## Problem

A model boron-rich silicon layer at 900 °C contains equal spherical boride nuclei of radius $r_0=$ 1.2 nm. Find the time $t_1$ at which their radius $r$ reaches 0.8 of its final value $r_f$.

Assumed parameters of the model:

| Quantity | Value |
|---|---|
| particles per volume, $N$ | 10¹⁶ cm$^{-3}$ |
| boron atoms per particle volume, $C_p$ | 10²³ cm$^{-3}$ |
| total excess boron per layer volume, $S_0$ | 10²⁰ cm$^{-3}$ |
| boron diffusivity, $D$ | 10⁻¹⁴ cm$^2$/s |

$S_0$ counts the boron above the equilibrium concentration $C_e$, including the boron already in the nuclei.

**Premises.** $N$, $D$ and $C_e$ are constant, and $C_e$ does not depend on $r$. The solution is dilute: $C_e$ is neglected against $C_p$, and the particles' volume against the layer's. Each particle has a steady spherical diffusion field that tends to the mean dissolved excess $S$ far away.

## Growth equation

At distance $\rho$ from a particle's centre, the concentration is $C_e+S(1-r/\rho)$. The inflow at $\rho=r$ is therefore $4\pi DrS$. Equating it to $4\pi r^2C_p\,dr/dt$ gives

$$r\frac{dr}{dt}=\frac{DS}{C_p}.$$

Conservation of boron gives $S=S_0-\tfrac{4\pi}{3}NC_pr^3$. Growth ends at $S=0$, so

$$r_f^3=\frac{3S_0}{4\pi NC_p}.$$

With $u=r/r_f$ and $\tau=C_pr_f^2/(DS_0)$, this becomes

$$\frac{u\,du}{1-u^3}=\frac{dt}{\tau}.\tag{1}$$

Here $r_f=$ 2.88 nm, $u_0=r_0/r_f=$ 0.417 and $\tau=$ 138 min.

## Wrong attempt (contains an error)

Integrate (1) and choose the constant so that the right-hand side vanishes at $u=0$:

$$\frac{t}{\tau}=F(u),\tag{2}$$

$$F(u)=\frac16\ln\frac{1+u+u^2}{(1-u)^2}-\frac1{\sqrt3}\left[\arctan\frac{2u+1}{\sqrt3}-\frac{\pi}{6}\right].$$

At $u_1=$ 0.8 this gives $t_1=$ 58.0 min. **This answer is wrong.**

## Symptom

Setting $u=u_0$ in (2) gives $t=$ 12.4 min. The nuclei have radius $r_0$ at $t=0$, so the result should be zero.

## Faulty line

The fault is line (2). Its constant imposes $r(0)=0$, whereas the problem states $r(0)=r_0$. The function $F$ is a correct antiderivative.

## Mended derivation

Partial fractions give

$$\frac{u}{1-u^3}=\frac13\left[\frac1{1-u}+\frac{u-1}{1+u+u^2}\right].$$

Writing $u-1=\tfrac12(2u+1)-\tfrac32$ and integrating gives $F(u)$ up to a constant. Integrating (1) from the actual initial state then yields

$$\boxed{\frac{DS_0t}{C_pr_f^2}=F(u)-F(u_0)}$$

For $u_0=0$, $F(0)=0$ and the law reduces to $t/\tau=F(u)$. For the given nuclei,

$$t_1=\tau\,[F(u_1)-F(u_0)],$$

which is **45.6 min**.

## Size of the error

The wrong time is too long by $\tau F(u_0)=$ 12.4 min, or 27.1 % of the correct time. The absolute error is the same for every target radius, because $F(u_0)$ does not contain $u$.

The plot below shows the time needed to reach a target $u$ according to line (2) and to the mended law, for nuclei of initial radius 1.2 nm and the assumed parameters of the table. The vertical distance between the curves is the same everywhere. At the left edge, where $u=u_0$, the correct curve starts from zero and the wrong one from 12.4 min.

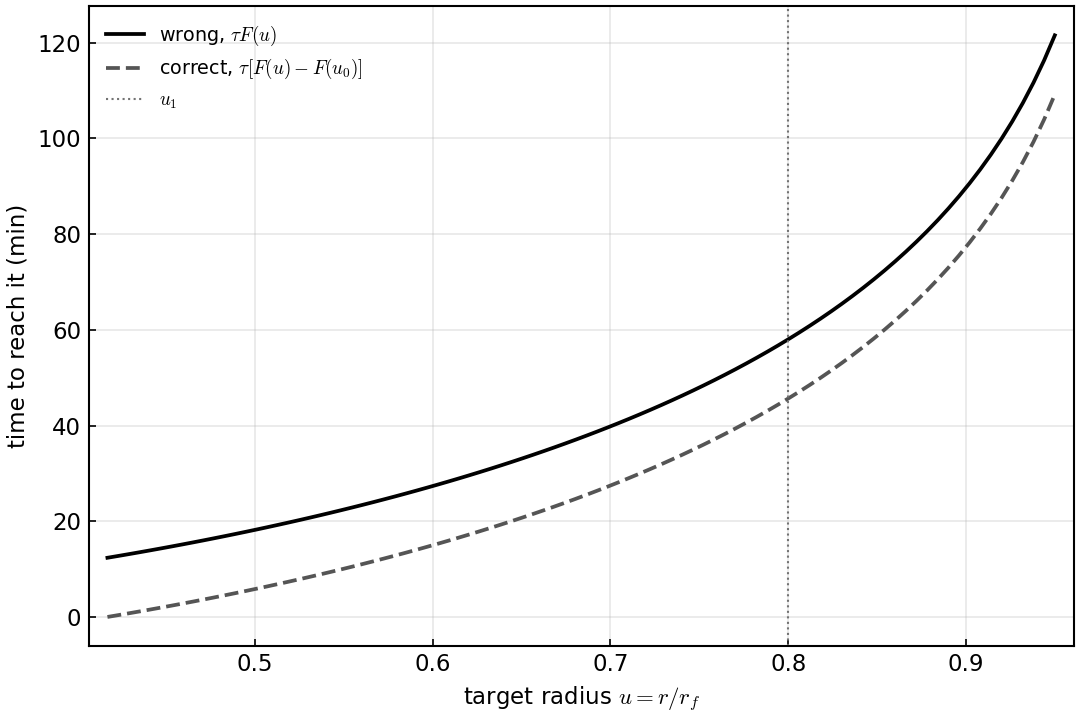

If the anneal lasted for the wrong time, $u$ would reach 0.848 instead of 0.8. Since $S/S_0=1-u^3$, the dissolved fraction of the excess would be 0.391 instead of 0.488.